# Response of the Kubo–Toyabe function in a dilute spin glass

## Question

Muons rest at random sites in a model spin glass of the AuFe type, with magnetic impurities of number density $n$ in a nonmagnetic host. No external field is applied. The muon spins start along $z$, and $G(t)$ is their polarisation along $z$, with $G(0)=1$. With $\gamma$ the muon gyromagnetic ratio, $\gamma B_x$ has a Lorentzian distribution of assumed half-width $a$ = 10 μs⁻¹. Predict for this model, by reasoning and then by calculation, the effect of:

1. doubling $n$, with frozen fields;
2. giving all sites one Gaussian width $\Delta=a$, with frozen fields;
3. doubling an assumed slow fluctuation rate $\nu$ = 0.2 μs⁻¹;
4. doubling an assumed fast rate $\nu$ = 1000 μs⁻¹;
5. doubling $n$ at the original fast rate.

In parts 3–5 read the signal at $t_1$ = 3 μs.

## Working formulas

**Frozen fields.** A field at angle $\theta$ to $z$ gives the polarisation $\cos^2\theta+\sin^2\theta\cos\gamma Bt$. For isotropic fields $\langle\cos^2\theta\rangle=1/3$ and $\phi(t)\equiv\langle\cos\gamma B_xt\rangle=\langle\sin(\gamma Bt)/(\gamma Bt)\rangle$. The static polarisation is therefore

$$g(t)=\frac13+\frac23\frac{d}{dt}\,[t\phi(t)].$$

Gaussian fields with $\Delta^2=\gamma^2\langle B_x^2\rangle$ have $\phi=e^{-\Delta^2t^2/2}$, which gives the Kubo–Toyabe function

$$g_G=\frac13+\frac23(1-\Delta^2t^2)\,e^{-\Delta^2t^2/2}.\qquad(1)$$

Its minimum, at $t=\sqrt3/\Delta$, is $\frac13-\frac43e^{-3/2}$.

**Dilution.** Assume that an impurity at distance $r$ contributes an independent isotropic Gaussian field, adding $K^2/r^6$ to $\Delta^2$, with $K$ a dipolar coupling constant. For Poisson-distributed impurities, Campbell's theorem gives the site average, for $q>0$,

$$\overline{e^{-q\Delta^2}}=\exp\left[-n\int_0^\infty4\pi r^2\left(1-e^{-qK^2/r^6}\right)dr\right]=e^{-a\sqrt{2q}},\qquad a=\frac{4\pi}{3}\sqrt{\frac\pi2}\,nK.\qquad(2)$$

Thus $a\propto n$, and $a$ sets the scale of the site widths. Taking $q=t^2/2$ gives $\phi=e^{-at}$, the transform of a Lorentzian of half-width $a$, and

$$g_L=\frac13+\frac23(1-at)\,e^{-at}.\qquad(3)$$

Its minimum, at $t=2/a$, is $\frac13-\frac23e^{-2}$.

**Fluctuations.** Assume that at random instants, at mean rate $\nu$, the field is redrawn from the Gaussian of the same site. Sorting histories by their first jump gives, for one site,

$$G(t)=g_G(t)e^{-\nu t}+\nu\int_0^t g_G(t')e^{-\nu t'}G(t-t')\,dt'.$$

The Laplace transforms obey $1/\tilde G(s)=1/\tilde g_G(p)-\nu$, with $p=s+\nu$.

For $p\ll\Delta$ the constant term of (1) dominates, so $\tilde g_G\simeq1/(3p)$ and $1/\tilde G\simeq3s+2\nu$. This contains no $\Delta$ and survives the site average:

$$G\simeq\tfrac13e^{-2\nu t/3}\qquad(\nu\ll a,\ t\gg1/a).\qquad(4)$$

For $p\gg\Delta$ the expansion $g_G\simeq1-\Delta^2t^2$ gives $1/\tilde g_G\simeq p+2\Delta^2/p$. With $s\ll\nu$, one site then relaxes as $e^{-2\Delta^2t/\nu}$. Equation (2) with $q=2t/\nu$ yields

$$G\simeq e^{-\sqrt{\lambda t}},\qquad\lambda=\frac{4a^2}{\nu}\qquad(\nu\gg a,\ t\gg1/\nu).\qquad(5)$$

## Solutions

### 1. Density doubled, frozen fields

*Reasoning.* All distances shrink by $2^{1/3}$, so dipolar fields double while their directions remain isotropic. The curve runs twice as fast and keeps its shape.

*Calculation.* The half-width becomes 20 μs⁻¹. By (3) the minimum moves from 0.200 μs to 0.100 μs. Its value stays at 0.243, and the tail stays at 1/3.

### 2. One width at all sites

*Reasoning.* In the dilute alloy every site reaches the same minimum value, but at its own time $\sqrt3/\Delta$. Averaging over sites partly fills the dip, so removing the spread deepens it.

*Calculation.* Replacing (3) by (1) lowers the minimum from 0.243 to 0.0358 and moves it from 0.200 μs to 0.173 μs. The initial decay changes from linear, $1-4at/3$, to quadratic, $1-\Delta^2t^2$. The tail stays at 1/3.

Replacing (3) by (1) is shown in the figure for frozen fields with $\Delta=a$ = 10 μs⁻¹, together with the doubled density of part 1, for which the half-width is 20 μs⁻¹. Doubling $n$ only compresses the curve in time and leaves the minimum at 0.243, whereas one width at all sites rounds off the initial decay and deepens the dip to 0.0358. All three curves recover to the same tail of 1/3.

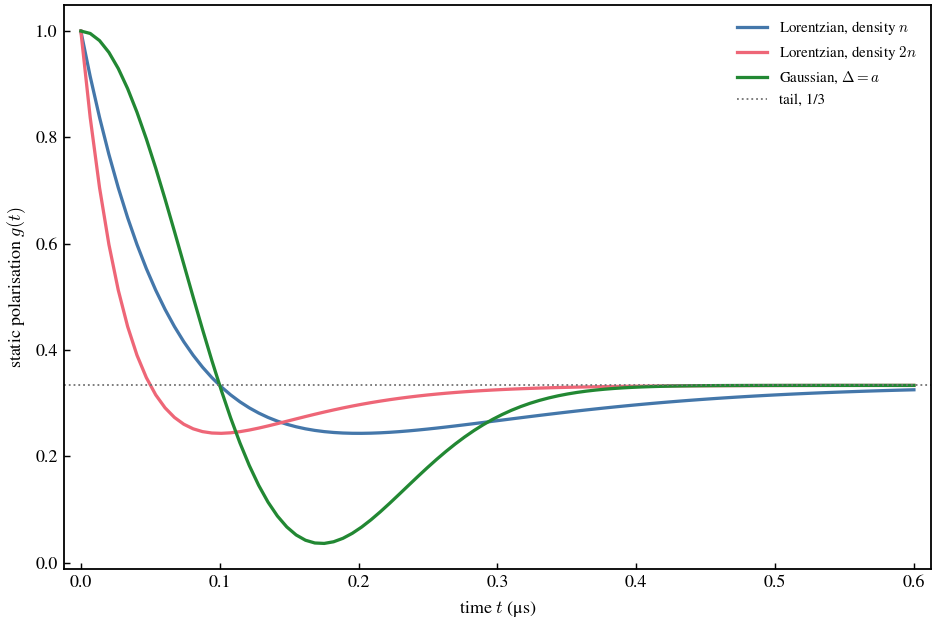

### 3. Slow rate doubled

*Reasoning.* Between jumps the polarisation transverse to the field dephases. Each jump selects a new axis and keeps on average one third of what remains. More jumps therefore lower the signal.

*Calculation.* By (4) the decay rate $2\nu/3$ rises from 0.133 μs⁻¹ to 0.267 μs⁻¹. The signal $G(t_1)$ falls from 0.223 to 0.150, a loss of 33%.

### 4. Fast rate doubled

*Reasoning.* The spin now performs a random walk of $\nu t$ angular steps, each of order $\Delta/\nu$. The mean square angle scales as $\Delta^2t/\nu$, so faster jumps raise the signal, opposite to part 3.

*Calculation.* By (5), $\lambda$ halves from 0.400 μs⁻¹ to 0.200 μs⁻¹. The signal $G(t_1)$ rises from 0.334 to 0.461, a gain of 38%.

### 5. Density doubled, fast fluctuations

*Reasoning.* The doubled density is a superposition of two independent impurity sets whose contributions to $\Delta^2$ add. The average of $e^{-2\Delta^2t/\nu}$ factorises, so the signal falls to its square.

*Calculation.* Since $\lambda\propto n^2$, it quadruples to 1.60 μs⁻¹, and $G(t_1)$ falls from 0.334 to 0.112. The same change of density leaves the slow tail (4) unaltered, because that tail does not contain $a$.